Shape of H₃⁺, H₃ and H₃⁻ from three-centre orbital energies

PROBLEM

Three hydrogen atoms carry one 1s orbital each. Atom 2 lies at a fixed distance R from atoms 1 and 3. The angle θ at atom 2 opens from π/3 (equilateral triangle) to π (linear chain). The species H₃⁺, H₃ and H₃⁻ have N = 2, 3 and 4 electrons.

(a) By two independent methods, find the orbital energies without and with overlap, and the preferred shape of each species without overlap.
(b) Find how overlap changes the shapes.
(c) Evaluate the model for H₃⁺ with side R = 0.87 Å, and for the other two species at the same R.
(d) State what each method assumes.

PREMISES AND CONVENTIONS

P1. A molecular orbital is a combination c₁χ₁ + c₂χ₂ + c₃χ₃ of three real, normalised, positive 1s functions.

P2. The one-electron Hamiltonian matrix h has the same diagonal element α on each atom. The neighbour elements are h₁₂ = h₂₃ = β < 0, and the end–end element is h₁₃ = kβ with 0 ≤ k ≤ 1. Opening the angle lowers k and leaves α and β unchanged. The triangle has k = 1. The case k = 0, with no end–end interaction, is called the ideal chain.

P3. The overlap matrix M has M₁₂ = M₂₃ = S and M₁₃ = kS, with 0 ≤ S < 1/√2. The combination γ = β − αS is negative. Setting S = 0 gives the simple Hückel model, in which γ = β.

P4. The total energy W is the sum of the occupied orbital energies, filled from the bottom with at most two electrons per orbital. It contains no separate term for electron or nuclear repulsion. The preferred shape is the one of lowest W along the bending path at fixed R.

Let I be the unit matrix and A the symmetric matrix with rows (0, 1, k), (1, 0, 1) and (k, 1, 0). The premises and the linear variation principle give

h = αI + βA,   M = I + SA,   hc = EMc.   (1)

The eigenvalues of A are written x₁ ≥ x₂ ≥ x₃. For S = 0 the levels are Eᵢ = α + βxᵢ, and E₁ is the lowest because β is negative. The total energy is then W = Nα + βb(N), where

b(2) = 2x₁,   b(3) = 2x₁ + x₂,   b(4) = 2x₁ + 2x₂.   (2)

A larger b means a lower energy. Throughout, q stands for √(k² + 8).

PART (a), ROUTE A: MIRROR SYMMETRY AND THE SECULAR EQUATION

A1. Separate the problem by symmetry.

The mirror that exchanges atoms 1 and 3 leaves h and M unchanged at every angle. Take the new basis

g = (χ₁ + χ₃)/√2,   χ₂,   u = (χ₁ − χ₃)/√2.

The functions g and χ₂ are even under the mirror and u is odd, so u has no matrix element with the other two. The transformation of the coefficients is orthogonal and leaves I unchanged. The matrix A becomes an even block with rows (k, √2) and (√2, 0), and an odd block consisting of the single element −k.

A2. Solve the blocks for S = 0.

The odd block gives x = −k. The secular equation of the even block is

(k − x)(−x) − 2 = 0,   that is,   x² − kx − 2 = 0,   (3)

with roots (k ± q)/2. The positive root is the largest of the three. The odd root lies at or above the negative even root if −k ≥ (k − q)/2, that is, if q ≥ 3k. Squaring gives 8 ≥ 8k², which holds on the whole range of P2. The levels in ascending order are therefore

E₁ = α + β(k + q)/2,
E₂ = α − kβ,
E₃ = α + β(k − q)/2.   (4)

The ideal chain has the levels α + √2β, α and α − √2β. The triangle has α + 2β and the doubly degenerate level α − β.

A3. Fill the levels.

Inserting the roots in (2) gives

b(2) = q + k,   b(3) = q,   b(4) = q − k.   (5)

Since dq/dk = k/q, the slopes with respect to k are

db(2)/dk = 1 + k/q,   db(3)/dk = k/q,   db(4)/dk = −1 + k/q.   (6)

The ratio k/q rises from 0 at k = 0 to 1/3 at k = 1. Hence b(2) and b(3) increase with k and b(4) decreases. No intermediate angle has a lower energy than the better end of the path, and it is enough to compare the ends.

Species | b, triangle | b, ideal chain | Lower shape | Margin in units of |β|
H₃⁺ | 4 | 2√2 = 2.83 | triangle | 1.17
H₃ | 3 | 2√2 = 2.83 | triangle | 0.172
H₃⁻ | 2 | 2√2 = 2.83 | chain | 0.828

A4. Trace the slopes to the orbitals.

By (3), the vector (x₁, 2, x₁) is an eigenvector of A with eigenvalue x₁. Its squared length is 2x₁² + 4. Equation (3) also gives x₁² + 2 = x₁(2x₁ − k) = x₁q. The normalised lowest orbital thus has

c₁c₃ = x₁/(2q) = (1 + k/q)/4,

whereas the odd orbital has c₁c₃ = −1/2. Define the end–end bond order p as the sum of c₁c₃ over all electrons. For N = 2, 3 and 4,

p = (1 + k/q)/2,   k/(2q),   (−1 + k/q)/2.

Comparison with (6) shows that db/dk = 2p, as the Hellmann–Feynman theorem requires. The two electrons in the lowest orbital bond the ends together. A third electron, in the odd orbital, cancels this bond order at k = 0, and a fourth makes it negative at every k.

A5. Include overlap.

In the same basis, h − EM = (α − E)I + (β − ES)A has the same block form. The two secular equations are

odd:   (α − E) − k(β − ES) = 0,
even:   [(α − E) + k(β − ES)](α − E) − 2(β − ES)² = 0.

If β − ES vanished at a root, either equation would give E = α and hence γ = 0, contrary to P3. We may therefore define x = (E − α)/(β − ES). The odd equation becomes x = −k, and the even equation becomes (3). Solving the definition of x for E gives

Eᵢ = (α + βxᵢ)/(1 + Sxᵢ),   (7)

with the same three roots as before. For the triangle, x = 2, −1, −1, so

E₁ = (α + 2β)/(1 + 2S),   E₂ = E₃ = (α − β)/(1 − S).   (8)

PART (a), ROUTE B: CLOSED WALKS AND MOMENTS OF THE SPECTRUM

This route finds the levels from sums of their powers, without orbitals or a secular determinant.

B1. Count closed walks.

For a real symmetric matrix, the sum of the nth powers of the eigenvalues equals the trace of Aⁿ. Written out in matrix elements, this trace is a sum over closed walks of n steps. Each walk is weighted by the product of the elements along it: 1 for a step along 1–2 or 2–3, and k for a step along 1–3.

There is no closed walk of one step, because the diagonal of A is zero. A closed walk of two steps goes out and back along one link, and it can start at either end. A closed walk of three steps goes round the triangle, with three starting atoms, two directions and weight k. Therefore

x₁ + x₂ + x₃ = 0,
x₁² + x₂² + x₃² = 2(2 + k²),
x₁³ + x₂³ + x₃³ = 6k.   (9)

B2. Convert the moments into a radius and an angle.

The first sum places the vector (x₁, x₂, x₃) in the plane perpendicular to (1, 1, 1). This plane is spanned by (1, −1/2, −1/2) and (0, √3/2, −√3/2), which are orthogonal and each have squared length 3/2. Give the vector the components 2ρ cos φ and 2ρ sin φ along them, with ρ > 0. Then

x₁ = 2ρ cos φ,   x₂ = 2ρ cos(φ − 2π/3),   x₃ = 2ρ cos(φ + 2π/3).   (10)

The differences are x₁ − x₂ = 2√3 ρ sin(π/3 − φ) and x₂ − x₃ = 2√3 ρ sin φ. The chosen ordering thus means 0 ≤ φ ≤ π/3.

The sum of the squares is 6ρ². For the cubes, use the identity 4cos³v = 3cos v + cos 3v. The three angles in (10) have the same value of cos 3v, so each eigenvalue obeys

x³ = 3ρ²x + 2ρ³ cos 3φ.   (11)

Adding the three equations gives 6ρ³ cos 3φ for the sum of the cubes. Comparison with (9) yields

ρ² = (2 + k²)/3,   ρ³ cos 3φ = k.   (12)

The function cos 3φ is monotonic on the allowed interval, so (12) fixes all three levels.

B3. Obtain the energies of the two shapes.

The zero sum turns (2) into

b(2) = 2x₁ = 4ρ cos φ,
b(3) = x₁ − x₃ = 2√3 ρ sin(φ + π/3),
b(4) = −2x₃ = 4ρ cos(π/3 − φ).   (13)

The ideal chain has no closed walk of three steps. Equation (12) gives ρ = √(2/3) and φ = π/6, and each of the three expressions in (13) equals 2√2. The triangle has ρ = 1 and φ = 0, and (13) gives 4, 3 and 2. The comparisons are 4, 3 and 2 against 2.83, in agreement with Route A.

B4. Treat the intermediate angles.

Substituting (12) in (11) gives

x³ − (2 + k²)x − 2k = (x + k)(x² − kx − 2) = 0.

At x = −k the quadratic factor has the value 2k² − 2 ≤ 0, so −k lies between the two roots of that factor. Hence x₂ = −k, while x₁ + x₃ = k and x₁x₃ = −2. It follows that

(x₁ − x₃)² = (x₁ + x₃)² − 4x₁x₃ = k² + 8.

The sum and the difference give x₁ = (k + q)/2 and x₃ = (k − q)/2, which reproduces (4).

Both outer roots satisfy k = x − 2/x. The right side has the positive derivative 1 + 2/x², so both roots increase with k. By (13), b(2) = 2x₁ increases and b(4) = −2x₃ decreases, while b(3) = √(k² + 8) increases. Without overlap, two and three electrons therefore prefer the triangle and four prefer the chain.

B5. Include overlap.

Since x₃ increases with k, no eigenvalue of A is below −√2. The eigenvalues 1 + Sxᵢ of M are then positive by P3, and M has a positive square root. The substitution c = M^(−1/2)y turns (1) into an ordinary eigenvalue problem for

M^(−1/2) h M^(−1/2) = (αI + βA)(I + SA)⁻¹.

The equality holds because h and M are both functions of A and so commute. A function of a symmetric matrix has as its eigenvalues the same function of that matrix's eigenvalues. The levels are thus (α + βxᵢ)/(1 + Sxᵢ). For the triangle, ρ = 1 and φ = 0 give x = 2, −1, −1, and the levels are (α + 2β)/(1 + 2S) and, twice, (α − β)/(1 − S). These are (7) and (8).

PART (b): SHAPES WITH OVERLAP

Subtracting α from (7) gives

Eᵢ = α + γf(xᵢ),   f(x) = x/(1 + Sx).

The derivative f′(x) = 1/(1 + Sx)² is positive and γ is negative, so the order of the levels is unchanged. For S > 0, the denominator reduces the shift of a bonding level (x > 0) and enlarges the shift of an antibonding level (x < 0).

Write W = Nα + γB(N), so that a larger B means a lower energy. For N = 2, 3 and 4,

B(N) = 2x₁/(1 + Sx₁) − (N − 2)k/(1 − Sk).   (14)

The ideal chain has B = 2√2/(1 + √2S) for all three species. The triangle has

B(2) = 4/(1 + 2S),
B(3) = 3(1 − 2S)/[(1 + 2S)(1 − S)],
B(4) = 2(1 − 4S)/[(1 + 2S)(1 − S)].

Differentiating (14) at fixed S gives

dB(N)/dk = (1 + k/q)/(1 + Sx₁)² − (N − 2)/(1 − Sk)².   (15)

Because k/q ≤ 1/3 and x₁ ≥ √2, the first term is positive and at most (4/3)/(1 + √2S)². The factor 1/(1 − Sk)² is at least 1.

Two electrons. The second term of (15) is absent and the slope is positive. H₃⁺ prefers the triangle for every S allowed by P3.

Four electrons. The slope is at most 4/3 − 2, which is negative. H₃⁻ prefers the chain for every S allowed by P3.

Three electrons. Over a common denominator, B(3) of the triangle minus B(3) of the ideal chain is

[3 − 2√2 − (6 − √2)S − 2√2S²] / [(1 + 2S)(1 − S)(1 + √2S)].

The denominator is positive. The numerator starts positive, decreases with S and vanishes at

S₀ = [√(6 + 12√2) − 6 + √2]/(4√2) = 0.0366.

For S > S₀ the ideal chain lies below the triangle, which reverses the simple Hückel result for H₃. A sufficient condition for the slope (15) to be negative along the whole path is (4/3)/(1 + √2S)² < 1, that is,

S > S₁ = (2/√3 − 1)/√2 = 0.109.

Under this condition the energy of H₃ falls steadily as the angle opens, whatever value k takes at θ = π.

Evaluating (14) for the triangle (k = 1) and the ideal chain (k = 0) gives the difference in B plotted against S; it is the energy by which the triangle lies below the chain, in units of |γ|. The curves start at S = 0 from the simple Hückel values of part (a) and fall with increasing overlap over the range shown. H₃⁺ stays on the side of the triangle and H₃⁻ on the side of the chain, while H₃ changes sides at the small overlap S₀ = 0.0366.

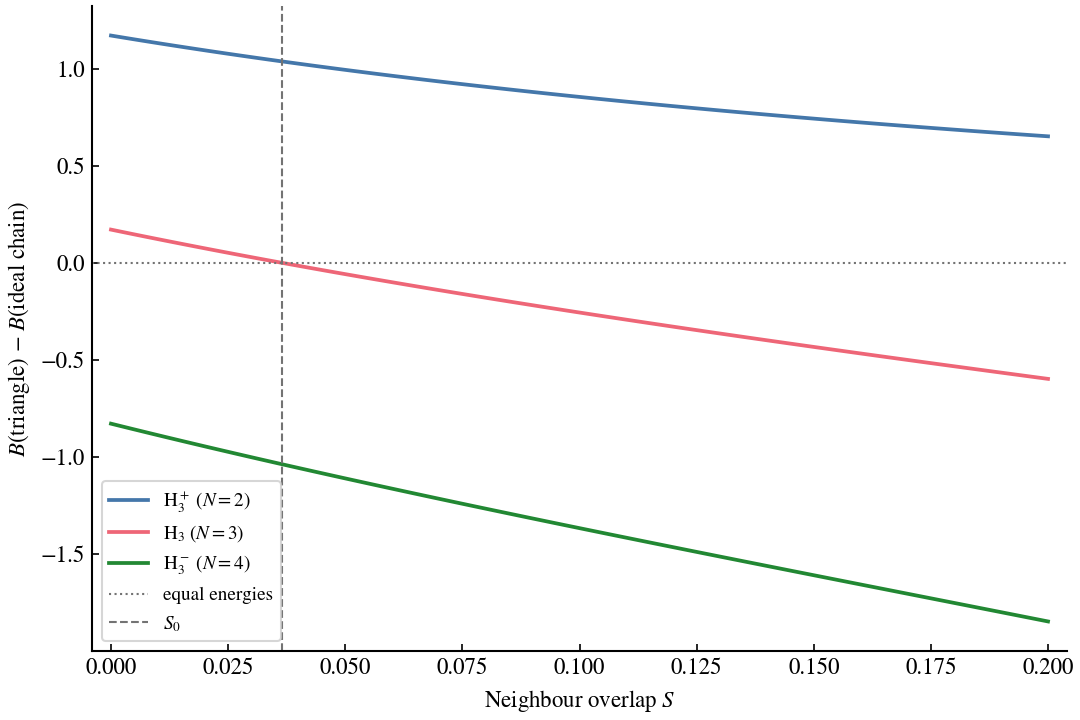

PART (c): VALUES AT R = 0.87 Å

Take 1s functions proportional to exp(−ζr/a₀), where r is the distance from the nucleus and a₀ is the Bohr radius. Two such functions a distance d apart have the overlap

s(d) = (1 + w + w²/3) exp(−w),   w = ζd/a₀.

Its derivative with respect to w is −w(1 + w) exp(−w)/3, so s decreases with distance. Let each off-diagonal element of h be Kα times the corresponding overlap. The assumed model parameters are ζ = 1, α = −13.6 eV and K = 1.75, and the energies below belong to this model.

The end–end distance is 2R sin(θ/2). Thus

S = s(R),   β = KαS,   γ = (K − 1)αS,   k = s(2R sin(θ/2))/s(R),

and k falls as the angle opens, as P2 requires. At the given R, w = 1.64 and S = 0.685, with β = −16.3 eV and γ = −6.99 eV. These values satisfy P3. The linear molecule has an end–end overlap s(2R) = 0.295 and therefore k = 0.430. Equation (7) gives the following levels.

Level | Triangle (eV) | Linear (eV)
E₁ | -19.50 | -19.00
E₂ | 8.57 | -9.34
E₃ | 8.57 | 37.07

For H₃⁺, W = 2E₁ is -38.99 eV in the triangle and -38.01 eV in the linear form. With ΔW = W(triangle) − W(linear), the three species give:

H₃⁺: ΔW = −0.983 eV, triangle preferred.
H₃: ΔW = 16.9 eV, linear form preferred.
H₃⁻: ΔW = 34.8 eV, linear form preferred.

Here S exceeds S₁, so all three signs agree with the slopes found in part (b).

PART (d): WHAT EACH ROUTE ASSUMES

Both routes rest on P1 to P4: one orbital per atom, parameters that do not depend on the electron count, a total energy equal to the sum of orbital energies, and bending at fixed R with α, β and S constant. The shapes are minima along that path. The signs β < 0 and γ < 0 make the largest x the lowest level.

Route A assumes the mirror that exchanges the end atoms. This requires equal diagonal elements on atoms 1 and 3 and equal elements for the links 1–2 and 2–3. The separation into blocks does not use the common factor k in h₁₃ and M₁₃: for independent values the odd level is (α − h₁₃)/(1 − M₁₃). The common factor, together with the equality of α on the central and end atoms, enters in A5, where one substitution reduces both blocks to their form without overlap. The route supplies orbitals and bond orders as well as energies.

Route B assumes three levels, so that three moments determine the spectrum, and the same α on all atoms, so that the first moment of A is zero. Steps B1 and B2 do not use the mirror. For three unequal elements t₁β, t₂β and t₃β, the same count of walks gives ρ² = (t₁² + t₂² + t₃²)/3 and ρ³ cos 3φ = t₁t₂t₃. The equality of the two neighbour links enters through the values t₁ = t₂ = 1, which lead to the factorisation in B4. Step B5 assumes that M is positive definite and that h and M are functions of the same matrix A.